# Appendix: Torsional Fourier content of a scaled 1-4 Coulomb interaction

## 1. Premises and conventions

Four atoms are bonded in the order 1-2-3-4. The bond lengths $r_{12}$, $r_{23}$, $r_{34}$ and the bond angles $\theta_1$ (at atom 2) and $\theta_2$ (at atom 3) are fixed, with $0<\theta_1,\theta_2<\pi$. The dihedral angle $\varphi$ is the one remaining internal coordinate. It is zero in the cis arrangement, where atoms 1 and 4 lie on the same side of the bond 2-3 in a common plane, and it is $\pi$ in the trans arrangement.

The end atoms carry fixed point charges $q_1$ and $q_4$. Their Coulomb energy is multiplied by a scale factor $s$:

$$U(\varphi)=s\,\frac{k\,q_1q_4}{r_{14}(\varphi)},\qquad k=\frac{1}{4\pi\varepsilon_0}.$$

Each path 1-2-3-4 also has a torsional energy with the sign convention

$$V(\varphi)=\frac{V_1}{2}(1+\cos\varphi)+\frac{V_2}{2}(1-\cos2\varphi)+\frac{V_3}{2}(1+\cos3\varphi).$$

Two questions are answered: which harmonics of $\varphi$ the scaled Coulomb term contains, and which changes of $V_1,V_2,V_3$ compensate a change of $s$. The second answer depends on whether one path or a symmetric set of paths turns about the bond 2-3, so the two cases are treated in turn.

## 2. The 1-4 distance

Put atom 2 at the origin and atom 3 at $(0,0,r_{23})$. The angle $\theta_1$ is measured at atom 2 from the direction of atom 3, which is $+z$. Atom 1 can therefore be placed at

$$\mathbf r_1=r_{12}\,(\sin\theta_1,\;0,\;\cos\theta_1).$$

The angle $\theta_2$ is measured at atom 3 from the direction of atom 2, which is $-z$. With the azimuth $\varphi$ counted from the half-plane that contains atom 1,

$$\mathbf r_4=\bigl(r_{34}\sin\theta_2\cos\varphi,\;r_{34}\sin\theta_2\sin\varphi,\;r_{23}-r_{34}\cos\theta_2\bigr).$$

At $\varphi=0$ both end atoms have positive $x$ components, which is the cis arrangement required by the convention.

The separation along $z$ does not depend on $\varphi$:

$$h=r_{23}-r_{12}\cos\theta_1-r_{34}\cos\theta_2 .$$

The components perpendicular to the bond 2-3 have lengths $r_{12}\sin\theta_1$ and $r_{34}\sin\theta_2$ and enclose the angle $\varphi$. The law of cosines for these components, together with $h^2$, gives

$$r_{14}^2=a-b\cos\varphi,$$

$$a=r_{12}^2\sin^2\theta_1+r_{34}^2\sin^2\theta_2+h^2,\qquad b=2r_{12}r_{34}\sin\theta_1\sin\theta_2 .$$

Both sines are positive, so $b>0$. Furthermore,

$$a-b=(r_{12}\sin\theta_1-r_{34}\sin\theta_2)^2+h^2\ge 0,$$

and equality would mean that atoms 1 and 4 coincide at $\varphi=0$. Excluding that geometry, the ratio

$$x=\frac ba$$

satisfies $0<x<1$.

## 3. Fourier series of the inverse distance

Write

$$\frac1{r_{14}}=\frac{1}{\sqrt a}\,(1-x\cos\varphi)^{-1/2}.$$

Since $|x\cos\varphi|\le x<1$, the binomial series converges for every $\varphi$:

$$(1-x\cos\varphi)^{-1/2}=\sum_{k=0}^{\infty}\binom{2k}{k}\left(\frac x4\right)^k\cos^k\varphi .$$

Its first terms are

$$1+\frac x2\cos\varphi+\frac38x^2\cos^2\varphi+\frac5{16}x^3\cos^3\varphi+\dots$$

The powers of the cosine become harmonics through $\cos\varphi=(e^{i\varphi}+e^{-i\varphi})/2$ and the binomial theorem:

$$\cos^k\varphi=\frac1{2^k}\sum_{j=0}^{k}\binom kj\cos\bigl((k-2j)\varphi\bigr).$$

In particular $\cos^2\varphi=\tfrac12(1+\cos2\varphi)$ and $\cos^3\varphi=\tfrac14(3\cos\varphi+\cos3\varphi)$.

Inserting this expansion produces a double series. The sum of the absolute values of its coefficients is

$$\sum_k\binom{2k}{k}\left(\frac x4\right)^k\frac1{2^k}\sum_j\binom kj=\sum_k\binom{2k}{k}\left(\frac x4\right)^k=(1-x)^{-1/2},$$

which is finite. The terms may therefore be rearranged by harmonic:

$$(1-x\cos\varphi)^{-1/2}=c_0+\sum_{n=1}^{\infty}c_n\cos n\varphi .$$

A power $k$ contributes to the harmonic $n\ge1$ if $k\ge n$ and $k-n$ is even. It does so twice, once from $k-2j=n$ and once from $k-2j=-n$. Setting $k=n+2j$ and collecting the factors gives

$$c_n=2\sum_{j=0}^{\infty}\binom{2n+4j}{n+2j}\binom{n+2j}{j}\left(\frac x8\right)^{n+2j},\qquad n\ge1 .$$

For $n=0$ the two contributions are one and the same term, and the leading factor 2 is absent. Every term is positive, so every $c_n$ is positive. Orthogonality of the cosines gives the equivalent integrals

$$c_0=\frac1\pi\int_0^\pi\frac{d\varphi}{\sqrt{1-x\cos\varphi}},\qquad c_n=\frac2\pi\int_0^\pi\frac{\cos n\varphi\,d\varphi}{\sqrt{1-x\cos\varphi}} .$$

The terms $j=0$ and $j=1$ of the series yield

$$c_1=\frac x2\left(1+\frac{15}{32}x^2+\dots\right),$$

$$c_2=\frac{3x^2}{16}\left(1+\frac{35}{48}x^2+\dots\right),$$

$$c_3=\frac{5x^3}{64}\left(1+\frac{63}{64}x^2+\dots\right).$$

With each harmonic kept to its own leading order in $x$, the part of the scaled Coulomb energy that depends on $\varphi$ is, through the third harmonic,

$$\frac{s\,k\,q_1q_4}{\sqrt a}\left[\frac x2\cos\varphi+\frac{3}{16}x^2\cos2\varphi+\frac5{64}x^3\cos3\varphi\right].$$

This is not an expansion of the energy to a common order $x^3$: at that order the first harmonic has the further term $\tfrac{15}{64}x^3\cos\varphi$.

## 4. Refitting a single path

Let the scale factor change from $s$ to $s+\Delta s$, and define

$$E=\frac{k\,q_1q_4}{\sqrt a}.$$

The Coulomb energy changes by $\Delta s\,E\,(c_0+\sum_{n\ge1} c_n\cos n\varphi)$. The torsional energy changes by a constant plus

$$\frac{\Delta V_1}2\cos\varphi-\frac{\Delta V_2}2\cos2\varphi+\frac{\Delta V_3}2\cos3\varphi .$$

The harmonics are linearly independent, so the first three are restored if and only if each coefficient of the combined change vanishes:

$$\Delta V_1=-2\,\Delta s\,E\,c_1,\qquad \Delta V_2=+2\,\Delta s\,E\,c_2,\qquad \Delta V_3=-2\,\Delta s\,E\,c_3 .$$

The sign of $\Delta V_2$ differs because $\cos2\varphi$ enters $V(\varphi)$ with a minus sign.

The leading terms of the coefficients give the relative sizes

$$\left|\frac{\Delta V_2}{\Delta V_1}\right|=\frac{3x}{8}+O(x^3),\qquad \left|\frac{\Delta V_3}{\Delta V_1}\right|=\frac{5x^2}{32}+O(x^4).$$

For one isolated path and $x\to0$, the compensation thus resides first in $V_1$, then in $V_2$, then in $V_3$.

The harmonics $n\ge4$ remain uncompensated. Apart from a constant, the remaining change is $\Delta s\,E\sum_{n\ge4}c_n\cos n\varphi$. Since all $c_n$ are positive, its largest magnitude occurs at $\varphi=0$, where the full series equals $(1-x)^{-1/2}$:

$$\max_\varphi\left|\Delta s\,E\sum_{n\ge4}c_n\cos n\varphi\right|=|\Delta s\,E|\left[(1-x)^{-1/2}-c_0-c_1-c_2-c_3\right].$$

## 5. Three equivalent paths

Now let atom 2 carry three atoms of type 1 with equal bond lengths, equal angles $\theta_1$ and equal charges, spaced by $2\pi/3$ around the bond 2-3. Atom 3 carries the single end atom 4. The three dihedral angles are

$$\varphi_m=\varphi+\frac{2\pi m}3,\qquad m=0,1,2 .$$

For an integer $n$, the three harmonics add to

$$\sum_{m=0}^{2}\cos n\varphi_m=\cos n\varphi\left(1+2\cos\frac{2\pi n}{3}\right).$$

The bracket is 3 if $n$ is a multiple of 3, and 0 otherwise because the cosine is then $-\tfrac12$. The first and second harmonics cancel between the paths, whatever the value of $x$:

$$\sum_{m=0}^{2}U(\varphi_m)=3sE\,\bigl(c_0+c_3\cos3\varphi+c_6\cos6\varphi+\dots\bigr).$$

The same sum applied to the torsional energy, with common parameters for the three paths, gives

$$\sum_{m=0}^{2}V(\varphi_m)=\frac32V_1+\frac32V_2+\frac32V_3\,(1+\cos3\varphi).$$

Here $V_1$ and $V_2$ shift the energy by a constant and cannot alter the rotational profile. The change of $s$ is compensated in the third harmonic by

$$\Delta V_3=-2\,\Delta s\,E\,c_3=-\frac{5}{32}\,\Delta s\,E\,x^3\,\bigl(1+O(x^2)\bigr)$$

for each path. The parameter that is last in order for a single path is the one that has to be refitted for the symmetric set.

After this refit the harmonics $6,9,\dots$ remain. Their sum is again largest in magnitude at $\varphi=0$. There the three dihedral angles are $0$, $2\pi/3$ and $4\pi/3$, with cosines $1$, $-\tfrac12$ and $-\tfrac12$. The maximum residual is therefore

$$\rho=3|\Delta s\,E|\left[\frac13\left(\frac1{\sqrt{1-x}}+\frac2{\sqrt{1+x/2}}\right)-c_0-c_3\right].$$

**Unequal charges.** Keep the threefold geometry but give the three end atoms real charges $Q_0,Q_1,Q_2$. The amplitude of harmonic $n$ in the summed Coulomb energy is then $|s\,k\,q_4|\,a^{-1/2}c_n|S_n|$, with

$$S_n=\sum_{m=0}^{2}Q_m e^{2\pi i nm/3}.$$

The sums $S_1$ and $S_2$ are complex conjugates, and expanding the square gives

$$|S_1|^2=|S_2|^2=\frac12\left[(Q_0-Q_1)^2+(Q_1-Q_2)^2+(Q_2-Q_0)^2\right].$$

This vanishes if and only if the three charges are equal. With unequal charges the first and second harmonics return, and the formulas of Section 4, applied to each path with its own charge, compensate them.

## 6. Illustration: a hydroxyl group on a silicon dioxide gate oxide

Consider a model surface group in which a silicon atom is bonded to three equivalent bridging oxygen atoms and to one hydroxyl oxygen. The paths are O-Si-O-H, with a bridging oxygen as atom 1 and the hydrogen as atom 4. All atoms except the hydrogen are held fixed, and the hydrogen turns about the Si-O bond of the hydroxyl group. The 1-4 distances that vary are then the three distances from the hydrogen to the bridging oxygens, and Section 5 applies.

The geometry and the charges are assumed parameters of the model:

| Quantity | Assumed value |
|---|---|
| Bridging O-Si length, $r_{12}$ | 1.6 Å |
| Si-O length in the hydroxyl group, $r_{23}$ | 1.6 Å |
| O-H length, $r_{34}$ | 1.0 Å |
| O-Si-O angle, $\theta_1$ | 110° |
| Si-O-H angle, $\theta_2$ | 115° |
| Charge of a bridging oxygen, $q_1$ | −0.8 elementary charges |
| Charge of the hydrogen, $q_4$ | 0.4 elementary charges |

The scale factor is raised from 0.5 to 0.8, so $\Delta s=$ 0.300.

**Geometry.** The formulas of Section 2 give $a=$ 9.69 Å² and $b=$ 2.73 Å², hence $x=$ 0.281.

**Coefficients.** The integrals of Section 3 give $c_1=$ 0.146, $c_2=$ 0.0158 and $c_3=$ 0.00189. The leading term $5x^3/64$ alone would give 0.00174 for the last of these.

**Energy scale.** The charges have opposite signs, so $E$ is negative: $E=$ −1.48 eV.

**Changes path by path.** The compensation formulas of Section 4 give:

| Parameter | Change per path | Effect on the summed profile |
|---|---|---|
| $V_1$ | 130 meV | constant |
| $V_2$ | −14.0 meV | constant |
| $V_3$ | 1.68 meV | $\tfrac32\Delta V_3\cos3\varphi$ plus a constant |

The change of $V_1$ is the largest in magnitude and that of $V_3$ the smallest, yet $V_3$ alone among the three acts on the rotation of this group.

The dihedral angle $\varphi$ runs through a full turn in the figure, which shows the change of the Coulomb energy before any refit, less its mean, when the scale factor rises from 0.5 to 0.8 with the geometry and charges of the table held fixed. The change for the single path $m=0$ spans 132 meV, whereas the sum over the three paths spans only 5.03 meV and repeats three times per turn.

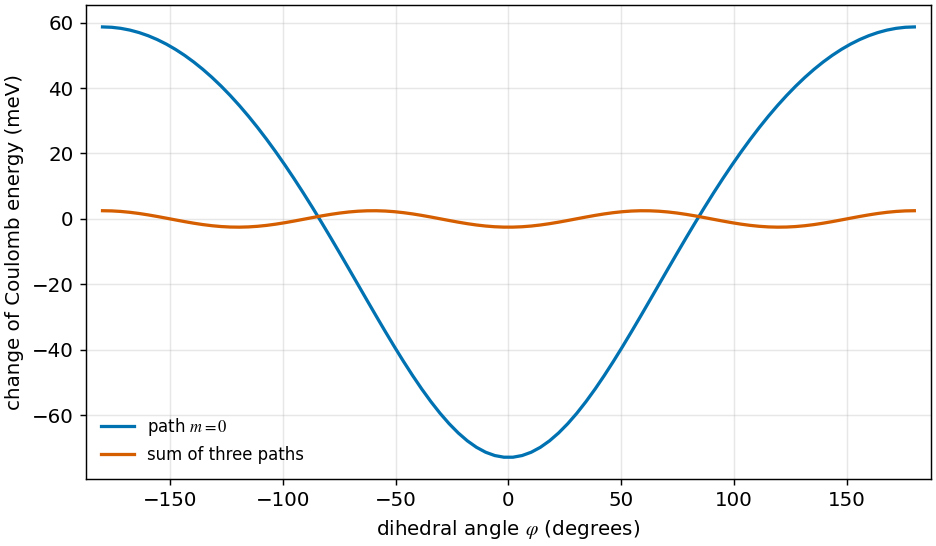

**Direct check from distances.** At $\varphi=0$ the hydrogen eclipses one bridging oxygen, and at $\varphi=\pi/3$ it is staggered between two. Before any refit, the change of $s$ alters the energy difference between these positions, eclipsed minus staggered, by

$$D=\Delta s\,k\,q_1q_4\left[\frac1{\sqrt{a-b}}+\frac2{\sqrt{a+b/2}}-\frac2{\sqrt{a-b/2}}-\frac1{\sqrt{a+b}}\right],$$

which is −5.03 meV. The refitted torsional term alters the same difference by $3\Delta V_3=$ 5.03 meV. The two contributions cancel to within one part in ten thousand. Over the full rotation, the refit leaves a residual of at most $\rho=$ 0.00539 meV, apart from a constant. In this model, the change of the 1-4 scale factor is thus absorbed by raising $V_3$ by 1.68 meV on each of the three paths, with $V_1$ and $V_2$ left as they were.